LECTURER: A projection lens images a thin mask into air, and we treat the light as a scalar wave of wavelength λ. All lengths are measured on the wafer side. The pupil coordinates are u = ρ cos θ and v = ρ sin θ, with the pupil edge at ρ = 1. A plane wave that leaves the pupil point (u, v) reaches the wafer with direction sines NA·u along x and NA·v along y. Vertical lines run along y and repeat along x. Horizontal lines run along x and repeat along y. An added optical path W multiplies an amplitude by exp(2πiW/λ). The wafer height z counts positive towards the lens, and z = 0 is the focal plane of the lens without aberration.

STUDENT: We want the distance between two best foci. Why do I need a sign for z?

LECTURER: The distance is the difference of two positions, and each position comes from balancing an aberration against defocus. If the sign of z changed between the two balances, the difference would turn into a sum.

PROBLEM 1. THE PATH ADDED BY DEFOCUS

LECTURER: The wafer is raised by z. Find the optical path D(ρ) which this adds to the wave from pupil radius ρ, relative to the wave along the axis. Then give its paraxial form.

Solution.

LECTURER: The wave from radius ρ travels at an angle α to the axis, with sin α = NA·ρ. Raising the wafer by z changes its path by −z cos α. The path of the axial wave changes by −z. The difference is

D(ρ) = −z cos α − (−z) = z(1 − cos α) = z[1 − √(1 − NA²ρ²)].

STUDENT: Raising the wafer shortens every path. How can D be positive?

LECTURER: The axial path is shortened by the full z, the oblique one by the smaller amount z cos α. Relative to the axial wave, the oblique wave has gained path.

STUDENT: And you may simply subtract the axial path?

LECTURER: Subtracting it removes the same phase factor from every wave. That factor has modulus 1, so the intensity, which is the squared modulus of the summed amplitude, stays the same.

For the paraxial form, expand the root to first order in NA²ρ²: √(1 − NA²ρ²) ≈ 1 − NA²ρ²/2. This gives

D(ρ) ≈ z NA² ρ²/2.

STUDENT: So from here on we carry an approximation.

LECTURER: Yes, through Problem 5. Problem 6 goes back to the root and computes what the step has changed.

PROBLEM 2. ASTIGMATISM AND DEFOCUS TOGETHER

LECTURER: The lens has one aberration, the fringe Zernike term Z5 ρ² cos 2θ, where the coefficient Z5 is a length. Write the total path W in terms of u and v.

Solution.

LECTURER: Use cos 2θ = cos²θ − sin²θ. Then ρ² cos 2θ = u² − v², while ρ² = u² + v². The sum of the two paths is

W = Z5(u² − v²) + (z NA²/2)(u² + v²).

Collect the factors of u² and v², and define the length

f = 2 Z5/NA².

The total path becomes

W = (NA²/2)[(z + f)u² + (z − f)v²].

STUDENT: The first bracket vanishes at z = −f, the second at z = +f. Unless f is zero, no height makes the wavefront flat. How can any pattern be in perfect focus?

LECTURER: Under a single plane wave, a pattern is in perfect focus when the paths are equal at the pupil points that its light passes through. This makes no demand on the rest of the pupil. For lines lit along the axis, those points lie on one straight line through the pupil centre, and we now use that.

PROBLEM 3. BEST FOCUS OF VERTICAL LINES

LECTURER: A plane wave along the axis lights vertical lines of pitch p. The zeroth order has amplitude A and each first order has amplitude B, both real and positive, with x = 0 at the middle of a bright space. Let s = λ/(p NA), with 1/2 < s ≤ 1. Take as modulation M = I(0) − I(p/2), the intensity at the middle of the space minus that at the middle of the line. Find M as a function of z, and the height where it is largest.

Solution.

LECTURER: Order m has direction sine mλ/p along x, so it crosses the pupil at u = ms, v = 0. Because s ≤ 1, the first orders pass. Because 2s > 1, the second and all higher orders are blocked. Three waves remain, at u = −s, 0 and s.

At the centre, W = 0. At both first orders,

W = (NA²/2)(z + f)s².

The two first orders therefore share one phase,

φ = 2πW/λ = π NA² s² (z + f)/λ.

The amplitude on the wafer is

E(x) = A + 2B cos(2πx/p) exp(iφ),

and its squared modulus is

I(x) = A² + 4AB cos φ cos(2πx/p) + 4B² cos²(2πx/p).

At x = 0 the cosine of position is 1, at x = p/2 it is −1. The terms A² and 4B² cancel in the difference, which leaves

M = 8AB cos φ.

This is largest at φ = 0, so vertical lines have their best focus at

z_V = −f = −2 Z5/NA².

STUDENT: The cosine is also 1 at φ = 2π, 4π and so on. You have found infinitely many best foci.

LECTURER: They are repeats of the same image. A phase step of 2π corresponds to a height step of 2λ/(NA² s²), and inserting s = λ/(p NA) turns this into 2p²/λ. We choose the branch that moves continuously to z = 0 when Z5 goes to zero. That is the branch φ = 0.

STUDENT: Then the pitch. With a longer pitch, s is smaller and the first orders sit closer to the pupil centre. They pick up less astigmatism there. Shouldn't their focus shift less?

LECTURER: They pick up the path Z5 s², which does fall with s². But a height z gives them the path z NA² s²/2, which falls with s² as well. A smaller error is corrected with a proportionally weaker tool, so the height needed stays the same. In the formula for φ, s² stands outside the bracket (z + f), and the zero of the bracket does not contain it.

PROBLEM 4. HORIZONTAL LINES, AND ANY OTHER DIRECTION

LECTURER: Turn the same pattern so that it repeats along a direction at angle β from the x axis. Find its best focus, and from it the separation between vertical and horizontal lines.

Solution.

LECTURER: The first orders now cross the pupil at (s cos β, s sin β) and at the opposite point. Since W contains squares of u and v, both points have the same path:

W = (NA² s²/2)[(z + f)cos²β + (z − f)sin²β]
  = (NA² s²/2)[z + f cos 2β].

The steps of Problem 3 apply unchanged with this new W. The modulation is largest where the bracket vanishes:

z(β) = −f cos 2β.

Vertical lines have β = 0 and focus at −f. Horizontal lines have β = π/2 and focus at

z_H = +f = +2 Z5/NA².

The separation is

Δz = |z_H − z_V| = 2|f| = 4|Z5|/NA².

STUDENT: I would have guessed 2|Z5|/NA². One aberration, one balance against defocus.

LECTURER: That is the shift of one orientation from z = 0. The term cos 2θ is +1 along u and −1 along v, so the other orientation shifts by the same amount the other way. The separation contains both shifts.

STUDENT: And lines along the diagonal?

LECTURER: There β = π/4 and cos 2β = 0, so their focus stays at z = 0. The split belongs to the pair of orientations on which cos 2θ takes its two extreme values.

STUDENT: What does the absolute value hide?

LECTURER: The order of the two foci. For positive Z5 the horizontal lines focus nearer to the lens. For negative Z5 the vertical ones do. The distance between them is the same in both cases.

PROBLEM 5. EXTENDED SOURCES AND MORE ORDERS

STUDENT: So far you have used one plane wave along the axis and three orders. A stepper lights the mask from many directions. Then the orders no longer lie on an axis of the pupil, and your argument about one straight line through the centre is gone.

LECTURER: That objection is the next problem. The source consists of mutually incoherent points. A source point places the zeroth order at (u₀, v₀) in the pupil. The vertical lines have any pitch and any number of orders, with amplitudes Aₘ. Show that astigmatism shifts the whole image through focus by −f, and find the split.

Solution.

LECTURER: The periodicity is along x, so the orders differ in u alone. They lie at (u₀ + ms, v₀), and the path of order m is

W = (NA²/2)[(z + f)(u₀ + ms)² + (z − f)v₀²].

STUDENT: There is the trouble. The second term contains z − f, the wrong bracket for vertical lines.

LECTURER: Look at what it depends on. It contains v₀ and no m, so all orders from this source point carry it equally. It is a common phase, and it drops out of the intensity just as the axial path did in Problem 1. What remains depends on z and f through the sum z + f. The pupil edge blocks the same orders whatever z and f are.

This holds for each source point, hence for the sum of their intensities. Let G_V(x; z) be the image of the vertical lines by the lens without aberration. With astigmatism the image is

I_V(x; z) = G_V(x; z + f).

For horizontal lines u and v trade places, and the image is

I_H(y; z) = G_H(y; z − f).

STUDENT: You have shifted two images. But where is the best focus of the unshifted ones? If it differs between the orientations, the split is not 2|f|.

LECTURER: That calls for a premise. Let the source be unchanged when u and v are exchanged, and let the horizontal pattern be the vertical one with x and y exchanged. The pupil is round and the defocus path depends on ρ alone, so G_H is then the same function as G_V. Judge both images by the same measure, and let that measure pick one best height z* for the lens without aberration. With astigmatism the best heights are

z_V = z* − f and z_H = z* + f,

and the separation is again 2|f| = 4|Z5|/NA². If z* varies with pitch, it does so equally for both orientations and cancels.

STUDENT: Can it happen that there is no z* at all?

LECTURER: Yes. Take one source point with u₀ = −s/2 and v₀ = 0, and 2/3 < s ≤ 2. The zeroth order lies at −s/2 and one first order at +s/2. The other first order would lie at −3s/2, outside the pupil, and so would all higher ones. The two surviving waves have equal u², hence equal paths at every z. Their image of vertical lines does not change with height, and it has no best focus that could be split from another. The result speaks about images that do have one.

PROBLEM 6. WHAT THE PARAXIAL STEP CHANGED

STUDENT: You promised to return to the root. Does the pitch still cancel?

LECTURER: Go back to the three waves of Problem 3, and use D = z(1 − cos α) without expansion. Find the split.

Solution.

LECTURER: For the first orders sin α = NA·s = λ/p. Vertical lines are in best focus when the first orders have the same path as the zeroth:

Z5 s² + z(1 − cos α) = 0.

Replace s² by sin²α/NA², and factor sin²α = (1 − cos α)(1 + cos α). The factor 1 − cos α cancels:

z_V = −Z5(1 + cos α)/NA².

For horizontal lines Z5 changes sign, so z_H = +Z5(1 + cos α)/NA². The split is

Δz = 2|Z5|(1 + cos α)/NA², with cos α = √(1 − λ²/p²).

STUDENT: So it does depend on pitch after all.

LECTURER: Through cos α, yes. The astigmatic path grows as sin²α, while the full defocus path grows as 1 − cos α, and these two are not proportional. The paraxial step replaces 1 − cos α by sin²α/2, which makes them proportional. The independence of pitch therefore belongs to the paraxial form.

STUDENT: In which direction is the paraxial value off?

LECTURER: For these three waves the ratio of the full result to the paraxial one is (1 + cos α)/2. It is below 1 for every α > 0, so the paraxial split is the larger. The ratio approaches 1 as α goes to zero.

PROBLEM 7. AN I-LINE STEPPER

LECTURER: An i-line stepper has NA = 0.5 and Z5 = 10 nm. For its wavelength we assume 365 nm.
(a) Find the two best foci and their separation in the paraxial form.
(b) Compare with the full defocus path for axial illumination at pitches of 800 nm and 1200 nm.
(c) Both orientations must be printed at one height. Choose it, and find the loss of modulation at the pitch of 800 nm.

Solution of (a).

LECTURER: The shift length is f = 2 Z5/NA² = 80 nm. With z* = 0, vertical lines focus at z_V = −80 nm, and horizontal lines at z_H = +80 nm, nearer to the lens. The separation is

Δz = 4|Z5|/NA² = 160 nm.

STUDENT: The wavelength was not used.

LECTURER: Z5 was given as a length, and the balance is between two lengths. Had the coefficient been given in waves, here 0.0274 waves, you would multiply by λ first.

Solution of (b).

LECTURER: The first orders lie at s = 0.912 for the shorter pitch and at s = 0.608 for the longer. Both values are between 1/2 and 1, so three waves pass in each case. The formula of Problem 6 gives

pitch 800 nm: Δz = 151 nm
pitch 1200 nm: Δz = 156 nm

The paraxial form gives 160 nm for both. It exceeds the full result by 5.8 percent at the shorter pitch and by 2.4 percent at the longer.

STUDENT: And the repeated images? Could I mistake one of them for the second focus?

LECTURER: In the paraxial form they recur every 2p²/λ, which is 3510 nm at the shorter pitch. The split is 160 nm, so the nearest repeat of the vertical focus lies 3350 nm away from the horizontal focus.

Solution of (c).

LECTURER: Stay with axial illumination and the paraxial form. The modulation relative to its largest value is cos φ, with φ = π NA² s² (z − z_V)/λ for vertical lines and the same expression with z_H for horizontal ones. As long as both phases stay below π in magnitude, the modulation falls with distance from the respective focus. The weaker image is the one whose focus is farther away. The larger of the two distances is at least half the separation, and it equals half at the midpoint. So choose z = 0.

There both phases have the magnitude 2π|Z5|s²/λ, and each orientation loses 1.03 percent of its modulation.

STUDENT: Why not focus on the vertical lines and let the horizontal ones suffer a little?

LECTURER: At z = z_V the vertical lines lose nothing, but the phase of the horizontal ones doubles to 4π|Z5|s²/λ. They then lose 4.08 percent. That is more than three times the loss at the midpoint, because for small phases the loss 1 − cos φ grows as φ²/2.

At which height is the weaker of the two images strongest? The plot shows the relative modulation cos φ of both orientations against z, for axial illumination and the paraxial form, with the pitch held at 800 nm, NA = 0.5, Z5 = 10 nm and λ = 365 nm. The curves peak at z_V and z_H and cross at z = 0, and a move from there to either side lowers one of them, so the midpoint is the best common height.

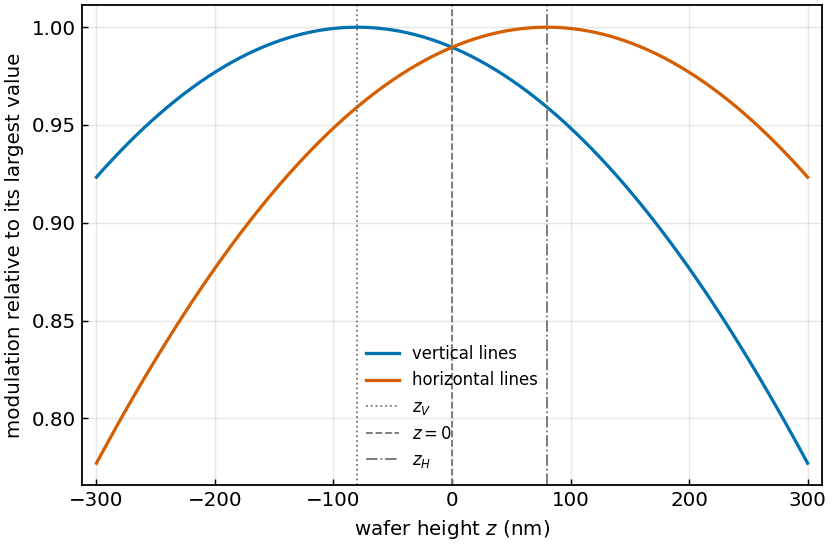

STUDENT: So the midpoint shares the error, and the split itself remains.

LECTURER: It remains because a change of z moves both brackets, z + f and z − f, by the same amount. Their difference is 2f at every height. To close the split of 160 nm, Z5 itself has to be reduced, and the split falls in proportion to it.